# Why local fields slow a Debye relaxation

**Student:** The carbonyl dipoles in a film relax with a molecular time $\tau$. Why should the permittivity show any other time?

**Lecturer:** Because $\tau$ is defined with the field at the dipole held fixed, while the permittivity is defined with the macroscopic field $E$ as the drive. The field at the dipole contains the polarisation, so it changes while the dipoles relax. Let me state the premises, in SI units.

1. The film is homogeneous, isotropic and linear. All fields and polarisations lie along one axis, so I write them as scalars.
2. Every polarisable unit feels the Lorentz local field at each instant:
$$E_{\rm loc}=E+\frac{P}{3\varepsilon_0}.$$
3. The total polarisation is $P=P_{\rm i}+P_{\rm d}$. The induced part follows without delay, $P_{\rm i}=N\alpha_{\rm i}E_{\rm loc}$, where $N$ is the number density of units.
4. The dipolar part relaxes toward its equilibrium value in the instantaneous local field:
$$\tau\frac{dP_{\rm d}}{dt}=-P_{\rm d}+N\alpha_{\rm d}E_{\rm loc}.$$

**Student:** Where does the 3 in the second premise come from?

**Lecturer:** Draw a sphere around the unit. The premise includes that the neighbours inside it contribute zero net field. The matter outside is a uniformly polarised continuum, and its boundary on the sphere carries the surface charge density $-P\cos\theta$, with $\theta$ measured from the direction of $P$. The minus sign arises because the outward normal of the dielectric points into the cavity. By Coulomb's law, a charge $dq$ on the sphere of radius $R$ gives the centre a field component $-dq\cos\theta/(4\pi\varepsilon_0R^2)$ along $P$. Summing over rings of area $2\pi R^2\sin\theta\,d\theta$ gives
$$\frac{P}{2\varepsilon_0}\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac{P}{2\varepsilon_0}\cdot\frac23=\frac{P}{3\varepsilon_0}.$$

## The two limiting permittivities

**Student:** You have introduced two polarisabilities. I was given two permittivities, $k_s$ and $k_\infty$.

**Lecturer:** Then we trade one pair for the other. Define the dimensionless numbers
$$a=\frac{N\alpha_{\rm i}}{3\varepsilon_0},\qquad b=\frac{N\alpha_{\rm d}}{3\varepsilon_0},\qquad a\ge 0,\quad b>0,\quad a+b<1.$$
Suppose that $P=3\varepsilon_0c\,E_{\rm loc}$ for some number $c$. The Lorentz field becomes $E_{\rm loc}=E+cE_{\rm loc}$, so $E_{\rm loc}=E/(1-c)$. The relative permittivity $k=1+P/(\varepsilon_0E)$ is then
$$k=1+\frac{3c}{1-c},\qquad\text{hence}\qquad k+2=\frac{3}{1-c}.$$

In a static field the time derivative vanishes, both parts respond fully, and $c=a+b$. When the field oscillates with $\omega\tau\to\infty$, the fourth premise gives $P_{\rm d}/E_{\rm loc}\to0$, and $c=a$. Therefore
$$k_s+2=\frac{3}{1-a-b},\qquad k_\infty+2=\frac{3}{1-a}.$$
Since $b>0$, these give $k_s>k_\infty$.

## The observed time

**Student:** Now show me the slowing itself, without hiding it in complex numbers.

**Lecturer:** Polarise the film, then set $E=0$ and keep it there, as with short-circuited electrodes. The local field does not vanish. It obeys
$$E_{\rm loc}=\frac{P_{\rm i}+P_{\rm d}}{3\varepsilon_0}=aE_{\rm loc}+\frac{P_{\rm d}}{3\varepsilon_0},
\qquad\text{so}\qquad
E_{\rm loc}=\frac{P_{\rm d}}{3\varepsilon_0(1-a)}.$$
Insert this into the relaxation equation, using $N\alpha_{\rm d}=3\varepsilon_0b$:
$$\tau\frac{dP_{\rm d}}{dt}=-P_{\rm d}+\frac{b}{1-a}P_{\rm d}=-\frac{1-a-b}{1-a}\,P_{\rm d}.$$
The solution is $P_{\rm d}(t)=P_{\rm d}(0)\,e^{-t/\tau_{\rm obs}}$, with
$$\boxed{\tau_{\rm obs}=\tau\,\frac{1-a}{1-a-b}=\tau\,\frac{k_s+2}{k_\infty+2}}$$
The last step uses the two limiting permittivities. Because $k_s>k_\infty$, the observed time is longer than $\tau$.

**Student:** So what holds the dipoles back?

**Lecturer:** Their own collective field. The remaining polarisation produces a local field in its own direction, and this field asks for a nonzero equilibrium dipolar polarisation. That equilibrium value is the fraction
$$r=\frac{b}{1-a}=\frac{k_s-k_\infty}{k_s+2}$$
of the dipolar polarisation $P_{\rm d}$ still present. The net drive toward zero is reduced by the factor $1-r$, and $\tau_{\rm obs}=\tau/(1-r)$.

**Student:** But $k_\infty$ stands in the denominator. Does the induced polarisation then weaken the slowing?

**Lecturer:** That depends on what you hold fixed. At fixed dipolar strength $b$, a larger $a$ increases $r=b/(1-a)$ and strengthens the slowing. At fixed $k_s$, a larger $k_\infty$ leaves less of the permittivity to the dipoles, so $b$ must shrink, and the slowing weakens. Both statements follow from the same formula.

## The shape of the spectrum

**Student:** One exponential at zero field is not yet a spectrum. Why should the permittivity keep the Debye form after the nonlinear step from $c$ to $k$?

**Lecturer:** Let us test it. Take fields proportional to $e^{i\omega t}$ and write $k(\omega)=\varepsilon_1-i\varepsilon_2$, so that a positive $\varepsilon_2$ means loss. The relaxation equation gives
$$(1+i\omega\tau)P_{\rm d}=3\varepsilon_0b\,E_{\rm loc},
\qquad\text{so}\qquad
c(\omega)=a+\frac{b}{1+i\omega\tau}.$$
The relation $k+2=3/(1-c)$ used algebra alone, so it holds for complex $c$ as well. First,
$$1-c(\omega)=\frac{(1-a)(1+i\omega\tau)-b}{1+i\omega\tau}
=\frac{(1-a-b)+i\omega\tau(1-a)}{1+i\omega\tau}.$$
Take the reciprocal, multiply by 3, and divide numerator and denominator by $1-a-b$:
$$k(\omega)+2=\frac{(k_s+2)(1+i\omega\tau)}{1+i\omega\tau_{\rm obs}}.$$
Now $(k_s+2)\tau=(k_\infty+2)\tau_{\rm obs}$, so the numerator is
$$(k_s+2)+i\omega\tau_{\rm obs}(k_\infty+2)
=(k_\infty+2)(1+i\omega\tau_{\rm obs})+(k_s-k_\infty).$$
Divide by $1+i\omega\tau_{\rm obs}$ and subtract 2:
$$\boxed{k(\omega)=k_\infty+\frac{k_s-k_\infty}{1+i\omega\tau_{\rm obs}}}$$

The form survives because $c$ is a ratio of two linear functions of $i\omega$, and the map from $c$ to $k$ is itself a ratio of two linear functions. Their composition is again such a ratio, with a single pole.

**Student:** And the height of the loss peak? Surely the local field enhances that too.

**Lecturer:** Its effect on the height is already contained in $k_s$ and $k_\infty$. With $u=\omega\tau_{\rm obs}$, the imaginary part gives
$$\varepsilon_2=(k_s-k_\infty)\frac{u}{1+u^2},\qquad
\frac{d\varepsilon_2}{du}=(k_s-k_\infty)\frac{1-u^2}{(1+u^2)^2}.$$
The derivative is positive for $0<u<1$ and negative for $u>1$. The maximum therefore lies at $\omega\tau_{\rm obs}=1$, where
$$\varepsilon_{2,\max}=\frac{k_s-k_\infty}{2}.$$
If you take the reciprocal of the peak angular frequency, you obtain $\tau_{\rm obs}$. To recover the molecular time, multiply by $(k_\infty+2)/(k_s+2)$.

## A change of electrical boundary condition

**Student:** You short-circuited the electrodes. Suppose I isolate them instead, with no free charge on them. Is the decay still slowed?

**Lecturer:** No, it is accelerated. Take a plane film with its polarisation normal to the electrodes, and neglect edge fields as a further premise. Zero free charge means $D=\varepsilon_0E+P=0$, so $E=-P/\varepsilon_0$. The local field is then
$$E_{\rm loc}=-\frac{P}{\varepsilon_0}+\frac{P}{3\varepsilon_0}=-\frac{2P}{3\varepsilon_0}.$$
It opposes the polarisation. Substitute $P=3\varepsilon_0aE_{\rm loc}+P_{\rm d}$ and collect the local field:
$$(1+2a)E_{\rm loc}=-\frac{2P_{\rm d}}{3\varepsilon_0}.$$
The relaxation equation becomes
$$\tau\frac{dP_{\rm d}}{dt}=-\left(1+\frac{2b}{1+2a}\right)P_{\rm d}
=-\frac{1+2a+2b}{1+2a}\,P_{\rm d}.$$
From $k=(1+2c)/(1-c)$ and $1-c=3/(k+2)$ we have $1+2c=3k/(k+2)$. Using $c=a$ and $c=a+b$ in turn, the decay time at $D=0$ is
$$\tau_D=\tau\,\frac{1+2a}{1+2a+2b}
=\tau\,\frac{k_\infty(k_s+2)}{k_s(k_\infty+2)}
=\frac{k_\infty}{k_s}\,\tau_{\rm obs}.$$
Since $b>0$, this is shorter than $\tau$.

**Student:** So the same dipoles have three times?

**Lecturer:** They have one molecular time, $\tau$, for a fixed local field. The other two describe the coupled film: $\tau_{\rm obs}$ at fixed $E$, and $\tau_D$ at fixed $D$. The permittivity is the response to $E$, so its Debye time is $\tau_{\rm obs}$.

The decay time, in units of the molecular time $\tau$, is plotted against $k_s$ for both electrical boundary conditions, with $k_\infty$ held at 3.0. The two curves start together at $\tau$, where $k_s=k_\infty$. As $k_s$ grows, $\tau_{\rm obs}$ rises along a straight line, while $\tau_D$ falls below $\tau$ and levels off.

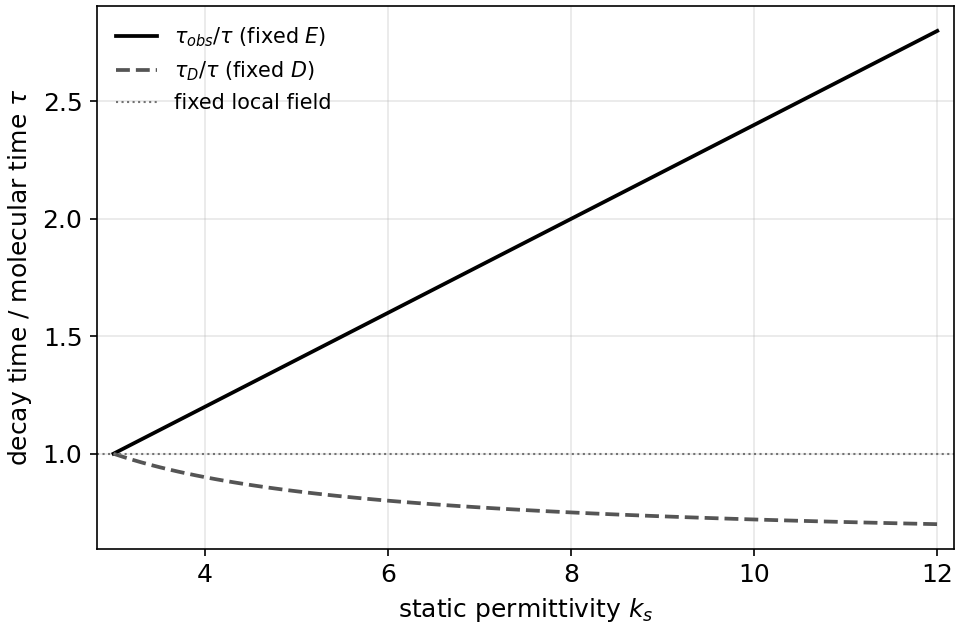

## Numbers for a carbonyl relaxation

**Student:** Put in numbers for a polyimide film.

**Lecturer:** I take a model film of the polyimide type, whose relaxing dipoles are carbonyl groups. The exercise gives $k_s=$ 3.5 and $k_\infty=$ 3.0. For the molecular time I use an assumed value of 1 ns. The times and frequencies below therefore belong to this model.

The slowing factor is
$$\frac{\tau_{\rm obs}}{\tau}=\frac{k_s+2}{k_\infty+2},$$
which equals 1.10. The remaining results follow from the formulas above.

| Quantity | Value |
|---|---|
| Returned fraction $r$ | 0.0909 |
| Observed time $\tau_{\rm obs}$ | 1.10 ns |
| Loss-peak frequency $1/(2\pi\tau_{\rm obs})$ | 145 MHz |
| Frequency $1/(2\pi\tau)$, without the slowing | 159 MHz |
| Peak loss $\varepsilon_{2,\max}$ | 0.250 |
| Decay time at $D=0$, $\tau_D$ | 0.943 ns |

**Student:** So if I took the reciprocal of the peak angular frequency as the molecular time, I would overestimate $\tau$ by 10 percent.

**Lecturer:** Yes. Dividing your reading of 1.10 ns by 1.10 restores the molecular time of 1 ns.